# Drain penetration into a double-gated Ga₂O₃ fin: an exact two-mode model

How far does the drain potential reach into a depleted vertical fin? Take a β-Ga₂O₃ fin of width $w=$ 300 nm with Al₂O₃ of thickness $t=$ 30 nm on each side. The model is two-dimensional, with isotropic permittivities. The fin has relative permittivity $\varepsilon_s=$ 10.2, the compiled room-temperature value along $a^*$ (Gopalan 2020). The insulator has an assumed $\varepsilon_{ox}=$ 9.

## Set up the problem

Let $x$ run across the fin from its midplane, and $y$ along it, away from the drain-side plane $y=0$. Ideal gates cover $x=\pm(w/2+t)$ for all $y>0$. The fin is fully depleted, and its fixed charge does not depend on $y$.

Split the potential into $\psi(x)+\varphi(x,y)$. The part $\psi$ carries the fixed charge and the gate voltage. The drain-induced part $\varphi$ then obeys Laplace's equation in each layer, vanishes on the gates and decays as $y\to\infty$. At each interface $\varphi$ and $\varepsilon\,\partial_x\varphi$ are continuous.

## Find the modes

Try $\varphi=f(x)e^{-y/L}$. An even mode has

$$f=\cos\frac{x}{L}\ \text{(fin)},\qquad f=A\sin\frac{w/2+t-|x|}{L}\ \text{(insulator)}.$$

The two interface conditions are

$$\cos\frac{w}{2L}=A\sin\frac tL,\qquad \varepsilon_s\sin\frac{w}{2L}=\varepsilon_{ox}A\cos\frac tL .$$

Eliminating $A$ gives, where the tangents are finite,

$$\boxed{\varepsilon_s\tan\frac{w}{2L}\,\tan\frac tL=\varepsilon_{ox}}$$

## Solve it in closed form

Here $w/2=5t$. Define $\theta=t/L$, $u=\tan^2\theta$ and $r=\varepsilon_{ox}/\varepsilon_s=$ 0.882. The identity

$$\tan5\theta=\frac{5\tan\theta-10\tan^3\theta+\tan^5\theta}{1-10\tan^2\theta+5\tan^4\theta}$$

turns the mode condition into a cubic:

$$u^3-(10+5r)u^2+(5+10r)u-r=0 .$$

On $0<\theta<\pi/2$, $\tan5\theta$ has three branches. On each, $\tan5\theta\tan\theta$ passes through $r$, so the cubic has three positive roots. With

$$a=\frac{10+5r}{3},\quad b=5+10r,\quad m=\sqrt{a^2-\frac b3},\quad \beta=\frac13\arccos\frac{2a^3-ab+r}{2m^3},$$

they are, in ascending order,

$$u_1=a+2m\cos\!\left(\beta+\tfrac{2\pi}{3}\right),\quad u_2=a+2m\cos\!\left(\beta-\tfrac{2\pi}{3}\right),\quad u_3=a+2m\cos\beta,$$

and $L_j=t/\arctan\sqrt{u_j}$.

| Even mode | $u_j$ | $L_j$ from the cubic (nm) | $L_j$ from the tangent equation (nm) |
|---|---|---|---|
| 1 | 0.0687 | 117.0 | 117.0 |
| 2 | 0.959 | 38.71 | 38.71 |
| 3 | 13.4 | 23.01 | 23.01 |

The last column is a numerical solution of the boxed equation.

## Keep two modes and watch the decay

One mode shows an exponential. Two modes show why the largest $L$ governs the far field. Prescribe $\varphi(x,0)=V_0[f_1(x)+f_2(x)]$ across both fin and insulator. The exact solution on the midplane is

$$\varphi(0,y)=V_0\left(e^{-y/L_1}+e^{-y/L_2}\right).$$

Its local decay length is

$$\Lambda(y)=-\frac{\varphi}{\partial_y\varphi}=\frac{1+s}{1/L_1+s/L_2},\qquad s=e^{-y(1/L_2-1/L_1)} .$$

| $y$ (nm) | $\Lambda$ (nm) | $\Lambda/L_1$ |
|---|---|---|
| 0 | 58.2 | 0.497 |
| 100 | 89.7 | 0.766 |
| 300 | 116 | 0.989 |

Since $L_2<L_1$, $s$ falls to zero with distance and $\Lambda$ rises to $L_1$.

The two-mode potential starts at twice the first mode, drops more steeply at first, and then merges with the first mode's straight line on the logarithmic scale. Plotted is $\varphi(0,y)/V_0$ on the midplane, with both modes and with the first alone, for $w=$ 300 nm, $t=$ 30 nm, $\varepsilon_s=$ 10.2 and $\varepsilon_{ox}=$ 9.

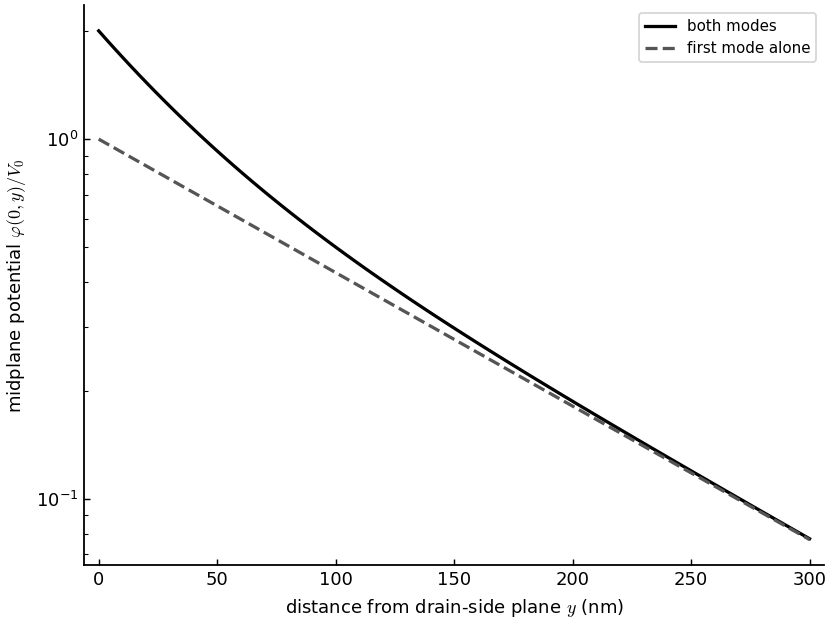

## Compare with the general statement

For an arbitrary drain-side profile, the functions $f_n$ solve a regular Sturm–Liouville problem with weight $\varepsilon(x)$. They form a complete orthogonal set, so

$$\varphi=\sum_n C_n f_n(x)e^{-y/L_n},\qquad C_n=\frac{\int\varepsilon f_n\,\varphi(x,0)\,dx}{\int\varepsilon f_n^2\,dx}.$$

The sum includes odd modes, which, where the tangents are finite, obey

$$\varepsilon_s\tan\frac tL+\varepsilon_{ox}\tan\frac{w}{2L}=0 .$$

While both $w/(2L)$ and $t/L$ lie between 0 and $\pi/2$, this left side is positive, so there is no odd mode. In the same range the even product rises from zero to infinity and gives one root. That root is therefore the largest $L$ of all modes. For this fin the longest odd length is 58.3 nm, against $L_1=$ 117 nm.

The function $f_1$ is positive between the gates. A drain-side profile that is nonnegative and not zero everywhere thus has $C_1>0$, and far from the drain

$$\varphi\simeq C_1f_1(x)e^{-y/L_1}.$$

Two consequences follow for the model fin:

- **Length per decade:** the leading mode falls tenfold over $L_1\ln10=$ 269 nm.
- **Equal permittivities:** for $\varepsilon_{ox}=\varepsilon_s$ the leading mode has $(w/2+t)/L=\pi/2$, so $L=(w+2t)/\pi=$ 115 nm. The assumed lower insulator permittivity makes $L_1$ longer than this.